# Locking a non-isochronous MgO nanopillar to a microwave current

A nanopillar whose frequency depends on its oscillation power can lock over a wider band than one with a fixed frequency. The problem below derives the factor $\sqrt{1+\nu^2}$ and the phase shift that comes with it.

## Problem

A model MgO nanopillar carries a direct current $I$ that sustains magnetic auto-oscillation and a microwave current of amplitude $I_\mathrm{rf}$ and angular frequency $\omega_e$. Its dimensionless complex amplitude $c$, with power $p=|c|^2$, obeys

$$\frac{dc}{dt}=-i\,\omega(p)\,c-\Gamma(p)\,c+F e^{-i\omega_e t},\qquad F=\kappa I_\mathrm{rf}>0 .$$

The frequency and the net damping are modelled by

$$\omega(p)=\omega_l+Np,\qquad \Gamma(p)=\Gamma_0\left[1-\zeta(1-p)\right],\qquad \zeta=I/I_\mathrm{th}.$$

| Quantity | Value | Status |
|---|---|---|
| direct current $I$ | 1.5 mA | given |
| threshold current $I_\mathrm{th}$ | 1.0 mA | assumed |
| damping rate $\Gamma_0$ | 0.3 ns⁻¹ | assumed |
| small-amplitude frequency $\omega_l/2\pi$ | 6 GHz | assumed |
| frequency slope $N/2\pi$ | −0.3 GHz | assumed |
| drive coupling $\kappa$ | 0.06 ns⁻¹ mA⁻¹ | assumed |
| microwave amplitude $I_\mathrm{rf}$ | 0.05 mA | given |

Find:

1. the band of microwave frequencies in which a stable locked state exists, and the band of an isochronous pillar ($N=0$, all else equal);
2. the locked phase when the microwave frequency lies 2 MHz above the free-running frequency;
3. the smallest microwave amplitude whose band reaches a detuning of 6 MHz.

## Solution

### Free-running state

Without drive, a steady oscillation needs $\Gamma(p_0)=0$. This gives

$$p_0=1-\frac1\zeta,\qquad G\equiv\left.\frac{d\Gamma}{dp}\right|_{p_0}=\zeta\Gamma_0,\qquad \nu\equiv\frac{N}{G}.$$

Here $\zeta=$ 1.50, so $p_0=$ 0.333, $G=$ 0.450 ns⁻¹ and $\nu=$ −4.19. In $\nu$, the slope $N$ is an angular frequency, so the tabulated value is multiplied by $2\pi$. The free-running frequency is $\omega_0/2\pi=(\omega_l+Np_0)/2\pi=$ 5.90 GHz.

### Equations for power and phase

Write $c=\sqrt p\,e^{i(\varphi-\omega_e t)}$. The real part of $c$ is then $\sqrt p\cos(\omega_e t-\varphi)$, so a positive $\varphi$ means that the oscillation lags the drive term. Separating real and imaginary parts gives

$$\dot p=-2\Gamma(p)\,p+2F\sqrt p\cos\varphi,$$

$$\dot\varphi=\omega_e-\omega(p)-\frac{F}{\sqrt p}\sin\varphi .$$

Set $p=p_0+\delta p$ and $\Delta=\omega_e-\omega_0$. For a weak drive, $\delta p$, $\Delta$ and $F$ are treated as small quantities of the same order, with $\nu$ fixed. To first order,

$$\dot{\delta p}=-2Gp_0\,\delta p+2F\sqrt{p_0}\cos\varphi,$$

$$\dot\varphi=\Delta-N\,\delta p-\frac{F}{\sqrt{p_0}}\sin\varphi .$$

The parameter that measures the relative power change is

$$s=\frac{F}{Gp_0^{3/2}} .$$

With $F=\kappa I_\mathrm{rf}=$ 3.00 × 10⁶ s⁻¹, its value is 0.0346.

### Locked states

In a locked state both derivatives vanish. The power equation gives

$$\delta p=\frac{F\cos\varphi}{G\sqrt{p_0}} .$$

The drive thus changes the power, and the power changes the frequency by $N\delta p$. Inserting this in the phase equation yields

$$\Delta=\frac{F}{\sqrt{p_0}}\left(\sin\varphi+\nu\cos\varphi\right)=\Omega_L\sin(\varphi+\arctan\nu),$$

$$\boxed{\Omega_L=\frac{F}{\sqrt{p_0}}\sqrt{1+\nu^2}}$$

Solutions exist for $|\Delta|\le\Omega_L$. To find which are stable, take the Jacobian of the first-order equations in the variables $(\delta p,\varphi)$:

$$\det J=2GF\sqrt{p_0}\,\sqrt{1+\nu^2}\,\cos(\varphi+\arctan\nu),$$

$$\operatorname{tr}J=-2Gp_0-\frac{F}{\sqrt{p_0}}\cos\varphi .$$

The trace is negative because $F/\sqrt{p_0}=$ 0.00520 ns⁻¹ is smaller than $2Gp_0=$ 0.300 ns⁻¹. Stability then requires $\det J>0$, that is, $\cos(\varphi+\arctan\nu)>0$. For $|\Delta|<\Omega_L$ one of the two solutions per turn meets this condition:

$$\boxed{\varphi=\arcsin\frac{\Delta}{\Omega_L}-\arctan\nu}$$

An isochronous oscillator has $\varphi=\arcsin(\Delta/\Omega_L)$ with its own, smaller $\Omega_L$. The shift $-\arctan\nu$ therefore compares the two oscillators at the same fraction $\Delta/\Omega_L$ of their bands.

### 1. Locking band

For the isochronous pillar the half-width is

$$\frac{1}{2\pi}\frac{F}{\sqrt{p_0}}=$$

0.827 MHz. The factor $\sqrt{1+\nu^2}=$ 4.31 raises it to $\Omega_L/2\pi=$ 3.56 MHz.

**The stable locked state exists between 5.8964 GHz and 5.9036 GHz.** The isochronous band has a full width of 1.65 MHz, against 7.12 MHz here.

### 2. Locked phase

At a detuning of 2 MHz, $\Delta/\Omega_L=$ 0.562. The two parts of the phase are

- $\arcsin(\Delta/\Omega_L)=$ 34.2°,
- $-\arctan\nu=$ 76.6°.

**The locked phase is $\varphi=$ 110.7°**, a lag behind the drive term.

The detuning is made up of two contributions:

- The power changes by $\delta p/p_0=$ −1.23 %, which moves the pillar's own frequency by $N\delta p/2\pi=$ 1.23 MHz.
- The direct pull of the drive, $F\sin\varphi/(2\pi\sqrt{p_0})$, supplies 0.773 MHz.

Because $N$ is negative, the pillar reaches the higher drive frequency by lowering its power. The isochronous pillar has the direct pull alone, and this detuning lies outside its band.

The line at the drive detuning of 2 MHz meets the pillar's curve at $\varphi=$ 110.7°, but passes above the whole isochronous curve. The curves give the first-order detuning of the stationary states against their phase, at $I=$ 1.5 mA and $I_\mathrm{rf}=$ 0.05 mA, with the other parameters from the table except $N=0$ for the isochronous pillar. The rising parts are stable, and their ends are the band edges.

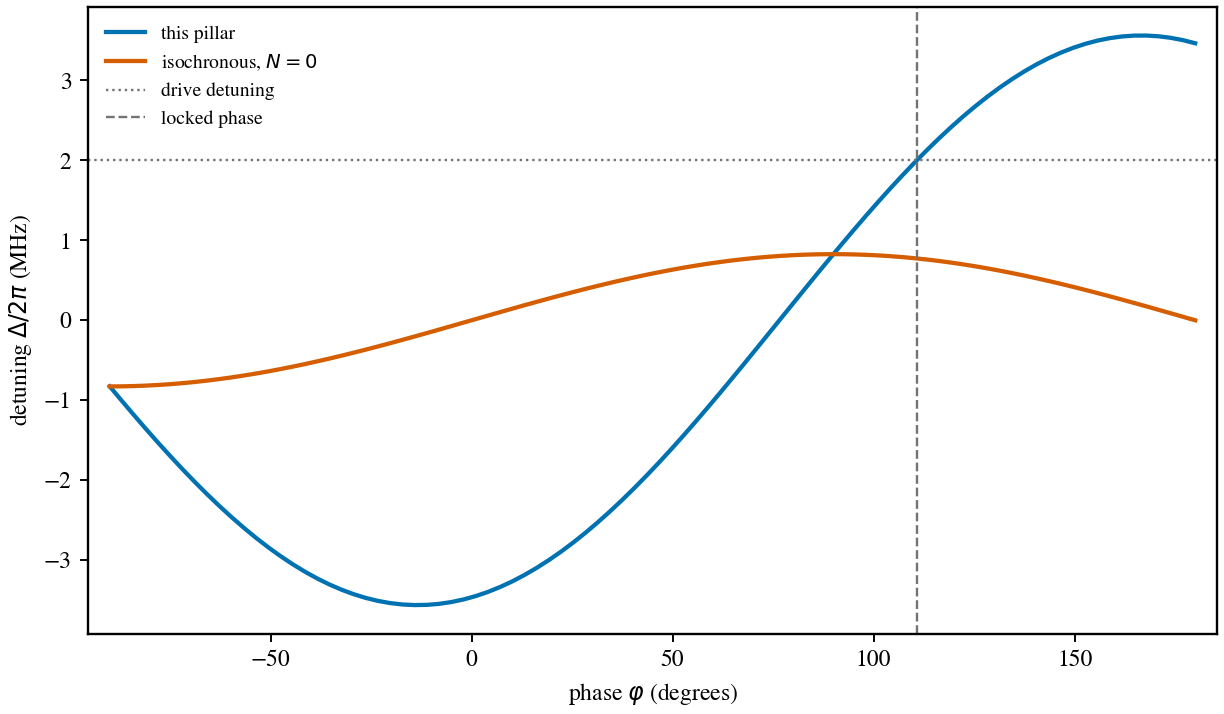

### 3. Microwave amplitude for a larger detuning

Setting $\Omega_L=|\Delta|$ and $F=\kappa I_\mathrm{rf}$ gives

$$I_\mathrm{rf,min}=\frac{|\Delta|\sqrt{p_0}}{\kappa\sqrt{1+\nu^2}} .$$

The units are s⁻¹ divided by s⁻¹ mA⁻¹, which leaves mA. For $|\Delta|/2\pi=$ 6 MHz, **the band edge reaches the drive at $I_\mathrm{rf,min}=$ 0.0842 mA**. A stable lock needs an amplitude above this value. At this amplitude $s=$ 0.0584.

## Check against the unexpanded equations

The stationary equations can also be solved without expanding in $F$. Put $p=p_0(1+sy)$. Since $\Gamma(p)$ is linear in this model, $\Gamma=Fy/\sqrt{p_0}$, and eliminating $\varphi$ gives

$$\Delta=\frac{F}{\sqrt{p_0}}\left[\nu y\pm\sqrt{\frac{1}{1+sy}-y^2}\,\right].$$

For the microwave amplitude in the table, the extrema of this expression near $p_0$ put the band edges at detunings of −3.50 MHz and 3.62 MHz. The first-order result is ±3.56 MHz. The finite drive makes the band slightly asymmetric, and for $s\to0$ the bracket becomes $\nu y\pm\sqrt{1-y^2}$, whose extrema are $\pm\sqrt{1+\nu^2}$.